\section{Bunching in the ideal Bose gas with and without a condensate}

\subsection*{Premises and definitions}

Consider non-interacting bosons of mass $M$, all in one internal state, in equilibrium at temperature $T$. They are confined to a cube of side $L$ and volume $V=L^3$, with impenetrable walls at $x_\alpha=0$ and $x_\alpha=L$ ($\alpha=1,2,3$). Put $\beta=1/k_BT$ and define the thermal wavelength by $\lambda^2=2\pi\hbar^2\beta/M$. The one-particle eigenfunctions and energies are
\begin{equation}
\varphi_{\mathbf k}(\mathbf r)=\Big(\frac{2}{L}\Big)^{3/2}\prod_{\alpha=1}^{3}\sin\frac{\pi k_\alpha x_\alpha}{L},
\qquad
\beta\varepsilon_{\mathbf k}=\frac{\pi\lambda^2}{4L^2}\,|\mathbf k|^2 ,
\label{eq:modes}
\end{equation}
with positive integers $k_\alpha$. The lowest mode, $\mathbf k=(1,1,1)$, carries the label $0$. The field operator is $\psi(\mathbf r)=\sum_{\mathbf k}\varphi_{\mathbf k}(\mathbf r)a_{\mathbf k}$, where $[a_{\mathbf k},a^\dagger_{\mathbf k'}]=\delta_{\mathbf k\mathbf k'}$ and $[a_{\mathbf k},a_{\mathbf k'}]=0$.

The normally ordered correlation functions are
\begin{equation}
G_m(\mathbf r_1,\dots,\mathbf r_m;\mathbf r'_1,\dots,\mathbf r'_m)
=\big\langle\psi^\dagger(\mathbf r_1)\cdots\psi^\dagger(\mathbf r_m)\,\psi(\mathbf r'_m)\cdots\psi(\mathbf r'_1)\big\rangle .
\label{eq:Gm}
\end{equation}
The density is $n(\mathbf r)=G_1(\mathbf r;\mathbf r)$. For $\mathbf r'_i=\mathbf r_i$, $G_m$ is the mean density of ordered $m$-tuples of distinct particles at the given points. We normalise as follows, with $m\ge2$ in the second expression:
\begin{equation}
g_1(\mathbf r,\mathbf r')=\frac{G_1(\mathbf r;\mathbf r')}{\sqrt{n(\mathbf r)n(\mathbf r')}},
\qquad
g_m(\mathbf r_1,\dots,\mathbf r_m)=\frac{G_m(\mathbf r_1,\dots,\mathbf r_m;\mathbf r_1,\dots,\mathbf r_m)}{n(\mathbf r_1)\cdots n(\mathbf r_m)} .
\label{eq:gm}
\end{equation}
The symbol $g_m(0)$ denotes the value when all $m$ points coincide. Poisson-distributed points have $g_m=1$, and bunching means $g_2>1$.

The thermodynamic limit is $L\to\infty$ at fixed $T$ and fixed mean density $\bar n=N/V$, where $N$ is the number of particles (its mean, in the grand canonical ensemble). In this limit we hold the separations of the points fixed, and also the relative position $x_\alpha/L$ of one of them, strictly inside the box.

\subsection*{The permanent}

For the gas without a condensate we take the grand canonical state with chemical potential $\mu<\varepsilon_0$,
\begin{equation}
\rho\propto\exp\Big(-\sum_{\mathbf k}\xi_{\mathbf k}\,a^\dagger_{\mathbf k}a_{\mathbf k}\Big),
\qquad
\xi_{\mathbf k}=\beta(\varepsilon_{\mathbf k}-\varepsilon_0)-\ln z ,
\label{eq:rho}
\end{equation}
where the fugacity $z=e^{\beta(\mu-\varepsilon_0)}<1$ is referred to the lowest level. Since $a^\dagger_{\mathbf k}$ raises the occupation of its mode by one, $\rho\,a^\dagger_{\mathbf k}=e^{-\xi_{\mathbf k}}a^\dagger_{\mathbf k}\rho$. For any product $X$ of creation and annihilation operators, cyclic invariance of the trace then gives $\langle a^\dagger_{\mathbf k}X\rangle=e^{-\xi_{\mathbf k}}\langle Xa^\dagger_{\mathbf k}\rangle$. Insert $Xa^\dagger_{\mathbf k}=a^\dagger_{\mathbf k}X+[X,a^\dagger_{\mathbf k}]$ and solve for the left-hand side:
\begin{equation}
\langle a^\dagger_{\mathbf k}X\rangle=\nu_{\mathbf k}\,\big\langle[X,a^\dagger_{\mathbf k}]\big\rangle,
\qquad
\nu_{\mathbf k}=\frac{1}{e^{\xi_{\mathbf k}}-1} .
\label{eq:step}
\end{equation}
The choice $X=a_{\mathbf k'}$ yields $\langle a^\dagger_{\mathbf k}a_{\mathbf k'}\rangle=\nu_{\mathbf k}\delta_{\mathbf k\mathbf k'}$, so that
\begin{equation}
G_1(\mathbf r;\mathbf r')=\sum_{\mathbf k}\nu_{\mathbf k}\,\varphi_{\mathbf k}(\mathbf r)\varphi_{\mathbf k}(\mathbf r') ,
\label{eq:G1}
\end{equation}
which is real and symmetric. The choice $X=(a^\dagger_{\mathbf k})^{j-1}a_{\mathbf k}^j$ gives, by induction on $j$,
\begin{equation}
\big\langle(a^\dagger_{\mathbf k})^j a_{\mathbf k}^j\big\rangle=j!\,\nu_{\mathbf k}^{\,j} .
\label{eq:moments}
\end{equation}

Now expand $\psi^\dagger(\mathbf r_1)$ in \eqref{eq:Gm} in modes, and let $X$ be the product of the remaining $2m-1$ operators. The operator $a^\dagger_{\mathbf k}$ commutes with every $\psi^\dagger$, while $[\psi(\mathbf r'_j),a^\dagger_{\mathbf k}]=\varphi_{\mathbf k}(\mathbf r'_j)$. The commutator in \eqref{eq:step} is therefore a sum of $m$ terms, each with a plus sign and with one annihilation operator removed. Summing over $\mathbf k$ with \eqref{eq:G1}, we find
\begin{equation}
G_m=\sum_{j=1}^{m}G_1(\mathbf r_1;\mathbf r'_j)\,G_{m-1}^{(1,j)} ,
\label{eq:recursion}
\end{equation}
where $G_{m-1}^{(1,j)}$ lacks the arguments $\mathbf r_1$ and $\mathbf r'_j$. Repeating the step pairs each unprimed point with one primed point, in all $m!$ ways. This is Wick's theorem for the state \eqref{eq:rho}. Setting $\mathbf r'_i=\mathbf r_i$ and dividing by the densities gives a sum over the permutations $\sigma$ of $m$ objects,
\begin{equation}
g_m(\mathbf r_1,\dots,\mathbf r_m)=\sum_{\sigma}\prod_{i=1}^{m}g_1(\mathbf r_i,\mathbf r_{\sigma(i)})
=\operatorname{per}\big[g_1(\mathbf r_i,\mathbf r_j)\big] .
\label{eq:per}
\end{equation}
The right-hand side is the permanent, the determinant with all signs positive, and a random distribution of points with these correlations is called permanental. With $\gamma_{ij}=g_1(\mathbf r_i,\mathbf r_j)$ and $\gamma_{ii}=1$, the lowest orders are
\begin{equation}
g_2=1+|\gamma_{12}|^2,
\qquad
g_3=1+\gamma_{12}^2+\gamma_{23}^2+\gamma_{31}^2+2\gamma_{12}\gamma_{23}\gamma_{31} .
\label{eq:g2g3}
\end{equation}
The Cauchy--Schwarz inequality applied to \eqref{eq:G1} gives $|g_1|\le1$, hence $1\le g_2\le2$. When all points coincide, each permutation contributes unity to \eqref{eq:per}, and
\begin{equation}
g_m(0)=m! .
\label{eq:factorial}
\end{equation}

\subsection*{The range of bunching above $T_c$}

To evaluate \eqref{eq:G1} in the thermodynamic limit, put $q_\alpha=\pi k_\alpha/L$ and write, for each direction,
\begin{equation}
\frac{2}{L}\sin qx\,\sin qx'=\frac1L\big[\cos q(x-x')-\cos q(x+x')\big] .
\end{equation}
At an interior point the phase of the second cosine advances from one $k$ to the next by a finite angle that is not a multiple of $2\pi$, whereas the step in the occupation $\nu_{\mathbf k}$ tends to zero. Summation by parts shows that these terms drop out as $L\to\infty$. The first cosine gives a Riemann sum with spacing $\pi/L$, and the integrand, being even in each $q_\alpha$, can be extended to negative values. With $\mathbf s=\mathbf r-\mathbf r'$ and $r=|\mathbf s|$,
\begin{equation}
G_1=\int\frac{d^3q}{(2\pi)^3}\,\frac{e^{i\mathbf q\cdot\mathbf s}}{z^{-1}e^{\lambda^2q^2/4\pi}-1}\equiv\frac{S(z,r)}{\lambda^3} .
\label{eq:integral}
\end{equation}
Expand the occupation as the geometric series $\sum_{l\ge1}z^le^{-l\lambda^2q^2/4\pi}$. Each term is a product of three Gaussian integrals,
\begin{equation}
\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,e^{iqs_\alpha-l\lambda^2q^2/4\pi}=\frac{e^{-\pi s_\alpha^2/l\lambda^2}}{\sqrt l\,\lambda} .
\end{equation}
Alternatively, integrate \eqref{eq:integral} over angles and substitute $u=q\lambda/2\sqrt\pi$. The two routes give
\begin{equation}
S(z,r)=\sum_{l=1}^{\infty}\frac{z^l}{l^{3/2}}\,e^{-\pi r^2/l\lambda^2}
=\frac{2\lambda}{\pi r}\int_0^\infty\frac{u\,\sin(2\sqrt\pi\,ur/\lambda)}{z^{-1}e^{u^2}-1}\,du .
\label{eq:S}
\end{equation}

At $r=0$ the series is the Bose function $\mathrm{Li}_{3/2}(z)=\sum_l z^l/l^{3/2}$. The same passage to an integral in $N=\sum_{\mathbf k}\nu_{\mathbf k}$ gives the equation for the fugacity,
\begin{equation}
\bar n\lambda^3=\mathrm{Li}_{3/2}(z) ,
\label{eq:z}
\end{equation}
so the interior density equals $\bar n$. The Bose function rises monotonically from $0$ to $\zeta(3/2)$ as $z$ goes from $0$ to $1$. A solution $z<1$ therefore exists for $T>T_c$, where
\begin{equation}
k_BT_c=\frac{2\pi\hbar^2}{M}\Big(\frac{\bar n}{\zeta(3/2)}\Big)^{2/3} .
\label{eq:Tc}
\end{equation}
Combining \eqref{eq:g2g3} and \eqref{eq:S}, we have for $T>T_c$
\begin{equation}
g_2(r)=1+|g_1(r)|^2,
\qquad
g_1(r)=\frac{1}{\mathrm{Li}_{3/2}(z)}\sum_{l=1}^{\infty}\frac{z^l}{l^{3/2}}\,e^{-\pi r^2/l\lambda^2} .
\label{eq:above}
\end{equation}
Every term decreases to zero with increasing $r$, and the series converges uniformly, so $g_2$ falls monotonically from $2$ to $1$. For $z\to0$ the term $l=1$ dominates and $g_2\to1+e^{-2\pi r^2/\lambda^2}$. Raising $z$ shifts weight to larger $l$, whose Gaussians are wider by the factor $\sqrt l$. The peak thus broadens in units of $\lambda$ while its height stays at $2$.

\subsection*{The condensate number below $T_c$}

For $T<T_c$ let the total number $N$ be fixed. A configuration is specified by the occupations $n_{\mathbf k}$ of the excited modes, whose sum is $N_{\rm ex}$; the lowest mode holds the remaining $N_0=N-N_{\rm ex}$ particles. The canonical weight is proportional to $\exp[-\beta\sum_{\rm ex}(\varepsilon_{\mathbf k}-\varepsilon_0)n_{\mathbf k}]$, where $\sum_{\rm ex}$ runs over the excited modes. These modes are thus distributed according to \eqref{eq:rho} with $z=1$, subject to the condition $N_{\rm ex}\le N$.

First drop that condition. At $z=1$ the occupation is bounded by $1/\xi_{\mathbf k}$, which becomes the singularity $4\pi/\lambda^2q^2$ and is integrable in three dimensions. The limit \eqref{eq:integral} therefore holds for the sum over excited modes, and $\langle N_{\rm ex}\rangle/N\to\zeta(3/2)/\bar n\lambda^3=(T/T_c)^{3/2}$. The modes are independent, and by \eqref{eq:moments} each has the variance $\nu_{\mathbf k}(\nu_{\mathbf k}+1)$. Hence
\begin{equation}
\operatorname{Var}N_{\rm ex}=\sum_{\rm ex}\frac{1}{4\sinh^2(\xi_{\mathbf k}/2)}
\le\sum_{\rm ex}\frac{1}{\xi_{\mathbf k}^2}
=\Big(\frac{4L^2}{\pi\lambda^2}\Big)^2\sum_{\rm ex}\frac{1}{(|\mathbf k|^2-3)^2} .
\label{eq:variance}
\end{equation}
The last sum converges and is independent of $L$. The standard deviation of $N_{\rm ex}$ grows at most as $L^2$, whereas $N$ grows as $L^3$. By Chebyshev's inequality the probability of violating $N_{\rm ex}\le N$ tends to zero, and $N_0/N$ converges in probability to the global condensate fraction
\begin{equation}
F=1-(T/T_c)^{3/2} .
\label{eq:F}
\end{equation}

We express this sharpness as the premise for the condensed gas: the lowest mode is in a number state with $N_0=FN$, and the excited modes are independently in the state $\rho_T$ given by \eqref{eq:rho} with $z=1$,
\begin{equation}
\rho=|N_0\rangle\langle N_0|\otimes\rho_T .
\label{eq:state}
\end{equation}

\subsection*{Correlations with a number-fixed condensate}

Split the field as $\psi=\varphi_0a_0+\chi$, with $\chi=\sum_{\rm ex}\varphi_{\mathbf k}a_{\mathbf k}$. Averages in the state \eqref{eq:state} factorise into a condensate part and a thermal part. Equation \eqref{eq:step} holds mode by mode, so the permanent formula applies to $\chi$. For the condensate,
\begin{equation}
\big\langle(a_0^\dagger)^ja_0^{j'}\big\rangle=\delta_{jj'}\,N_0(N_0-1)\cdots(N_0-j+1) .
\label{eq:fock}
\end{equation}
In first order the cross terms vanish, leaving $G_1=G_c+G_T$ with $G_c=N_0\varphi_0(\mathbf r)\varphi_0(\mathbf r')$ and $G_T=\langle\chi^\dagger(\mathbf r)\chi(\mathbf r')\rangle$. Their diagonal values are the condensate density $n_c$ and the thermal density $n_T$. The local condensate fraction is
\begin{equation}
f(\mathbf r)=\frac{n_c(\mathbf r)}{n_c(\mathbf r)+n_T(\mathbf r)} .
\end{equation}

In second order, sort the terms by whether they contain two, one or no pairs $a_0^\dagger a_0$. With primes marking densities at $\mathbf r'$,
\begin{equation}
G_2=\Big(1-\frac1{N_0}\Big)n_cn_c'+\big(n_cn_T'+n_Tn_c'+2G_cG_T\big)+\big(n_Tn_T'+G_T^2\big) .
\end{equation}
Because $G_c^2=n_cn_c'$, the permanent $nn'+G_1^2$ contains the same two brackets, together with $2n_cn_c'$ in place of the first term. Taking the difference and dividing by $nn'$ gives
\begin{equation}
g_2(\mathbf r,\mathbf r')=1+|g_1(\mathbf r,\mathbf r')|^2-\Big(1+\frac1{N_0}\Big)f(\mathbf r)f(\mathbf r') .
\label{eq:g2cond}
\end{equation}

At coincident points every order follows from the binomial expansion of $(\psi^\dagger)^m\psi^m$. There are $\binom mj$ ways to take $j$ condensate operators from the creation operators, and as many from the annihilation operators. The remaining thermal factor is $(m-j)!\,n_T^{m-j}$ by \eqref{eq:factorial}. Thus
\begin{equation}
\big\langle(\psi^\dagger)^m\psi^m\big\rangle=\sum_{j=0}^{m}\binom mj^2\frac{N_0!}{(N_0-j)!}\,\varphi_0^{2j}\,(m-j)!\,n_T^{m-j} .
\label{eq:finite}
\end{equation}
For $N_0\to\infty$ at fixed $m$, the ratio of $N_0!/(N_0-j)!$ to $N_0^j$ tends to one. Division by $n^m$ gives
\begin{equation}
g_m(0)=\sum_{j=0}^{m}\binom mj^2(m-j)!\,f^j(1-f)^{m-j} .
\label{eq:gmcond}
\end{equation}
In particular,
\begin{equation}
g_2(0)=2(1-f)^2+4f(1-f)+f^2=2-f^2 ,
\label{eq:g20}
\end{equation}
\begin{equation}
g_3(0)=6(1-f)^3+18f(1-f)^2+9f^2(1-f)+f^3=6-9f^2+4f^3 .
\label{eq:g30}
\end{equation}
The derivatives $-2f$ and $-6f(3-2f)$ are negative for $0<f\le1$. Both functions therefore decrease monotonically, from the thermal values $2$ and $6$ at $f=0$ to the Poisson value $1$ at $f=1$.

The reduction comes from the number statistics of the lowest mode. If that mode had the grand canonical moments \eqref{eq:moments} with mean $N_0$, term $j$ of \eqref{eq:gmcond} would gain a factor $j!$. The sum would become $m!\sum_j\binom mjf^j(1-f)^{m-j}=m!$, whatever the value of $f$.

In the thermodynamic limit $n_T=\zeta(3/2)/\lambda^3=(1-F)\bar n$ is uniform in the interior, while the condensate keeps the profile of $\varphi_0^2$. The local and global fractions are then related by
\begin{equation}
f=\frac{Fw}{Fw+1-F},
\qquad
w=V\varphi_0^2=8\prod_{\alpha=1}^{3}\sin^2\frac{\pi x_\alpha}{L} .
\label{eq:local}
\end{equation}
Two points at fixed separation share the same $f$ as $L\to\infty$. With $h(r)=S(1,r)/\zeta(3/2)$ we have $g_1=f+(1-f)h$, and \eqref{eq:g2cond} becomes
\begin{equation}
g_2(r)=1+2f(1-f)\,h(r)+(1-f)^2h(r)^2 .
\label{eq:below}
\end{equation}
For $r\gg\lambda$, the substitution $t=l\lambda^2/r^2$ turns the series \eqref{eq:S} at $z=1$ into a Riemann sum with spacing $\lambda^2/r^2$, so that
\begin{equation}
S(1,r)\simeq\frac{\lambda}{r}\int_0^\infty t^{-3/2}e^{-\pi/t}\,dt=\frac{\lambda}{r} .
\label{eq:tail}
\end{equation}
At large separation $g_1$ therefore tends to $f$ and $g_2$ to $1$. For $0<f<1$ the excess $g_2-1$ decays as $2f(1-f)\lambda/[\zeta(3/2)\,r]$, a tail that comes from the cross term $2G_cG_T$ between condensate and thermal cloud.

\subsection*{Numerical illustration: $^{39}$K at zero scattering length}

Take bosonic $^{39}$K atoms of mass $M=38.96$~amu in one internal state, in a cubic box trap at mean density $\bar n=2\,\mu\mathrm{m}^{-3}$. We model the interaction by a contact potential proportional to the scattering length, which is tuned to zero, and the trap by impenetrable walls. All values below are those of this model in the thermodynamic limit. Equation \eqref{eq:Tc} gives $T_c=65.5$~nK.

At $T=100$~nK, above $T_c$, the thermal wavelength is $\lambda=0.884\,\mu$m and $\bar n\lambda^3=1.38$. Equation \eqref{eq:z} then yields $z=0.840$, and \eqref{eq:factorial} and \eqref{eq:above} give the correlations.

At $T=50$~nK, below $T_c$, we have $\lambda=1.25\,\mu$m and $F=0.333$. At the point $x_1=x_2=x_3=L/4$ the profile factor is $w=1$, so $f=F$. At the centre $w=8$, so $f=8F/(1+7F)=0.799$. The correlations follow from \eqref{eq:g20}, \eqref{eq:g30} and \eqref{eq:below}. The table lists them at coincidence and at the separations $r_a=0.5\,\mu$m and $r_b=2\,\mu$m, with $S$ evaluated from the integral in \eqref{eq:S}.

\begin{center}
\begin{tabular}{llccccc}
\hline
$T$ (nK) & position & $f$ & $g_2(0)$ & $g_3(0)$ & $g_2(r_a)$ & $g_2(r_b)$\\
\hline
100 & interior & 0 & 2 & 6 & 1.249 & 1.0001\\
50 & $x_\alpha=L/4$ & 0.333 & 1.89 & 5.15 & 1.628 & 1.1318\\
50 & centre & 0.799 & 1.36 & 2.29 & 1.278 & 1.0791\\
\hline
\end{tabular}
\end{center}

The condensate lowers the bunching at coincidence, most strongly at the centre, where the local fraction is largest. There $g_2(0)$ is reduced from its thermal value by a factor of 1.47, and $g_3(0)$ by a factor of 2.62. At the separation $r_b$ the order of the two temperatures is reversed: at both positions the condensed gas has the larger excess $g_2-1$, and most of that excess is supplied by the cross term $2f(1-f)h$ of \eqref{eq:below}.

The curve of $g_2(r)$ for the gas without a condensate starts highest, but falls below both curves of the condensed gas before the separation reaches $r_a$. The figure shows \eqref{eq:above} at $T=100$~nK and \eqref{eq:below} at $T=50$~nK, the latter for $x_\alpha=L/4$ and for the centre, all at $\bar n=2\,\mu\mathrm{m}^{-3}$. Above $T_c$ the bunching has practically vanished at $r_b$, whereas with a condensate the peak is lowered to $2-f^2$ and the excess $g_2-1$ decays only as $1/r$ at large separation.

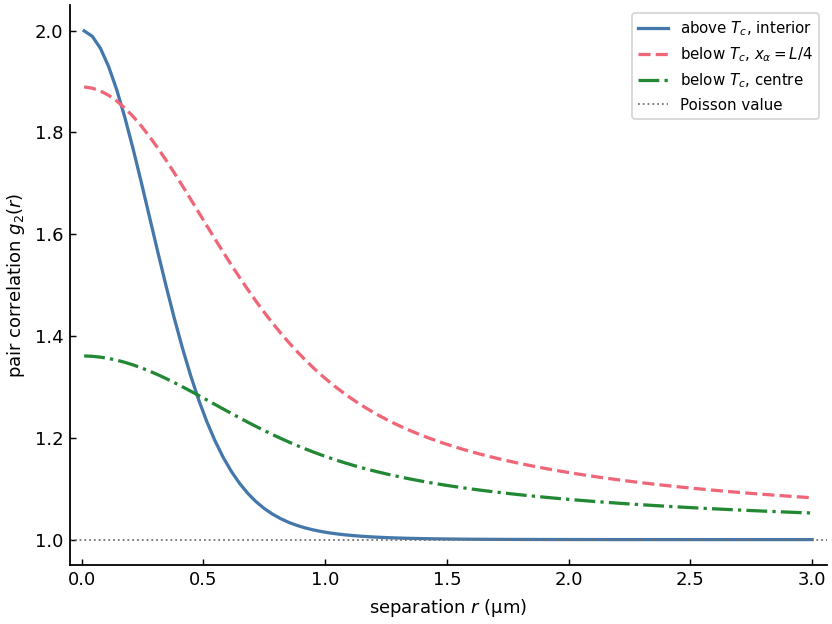

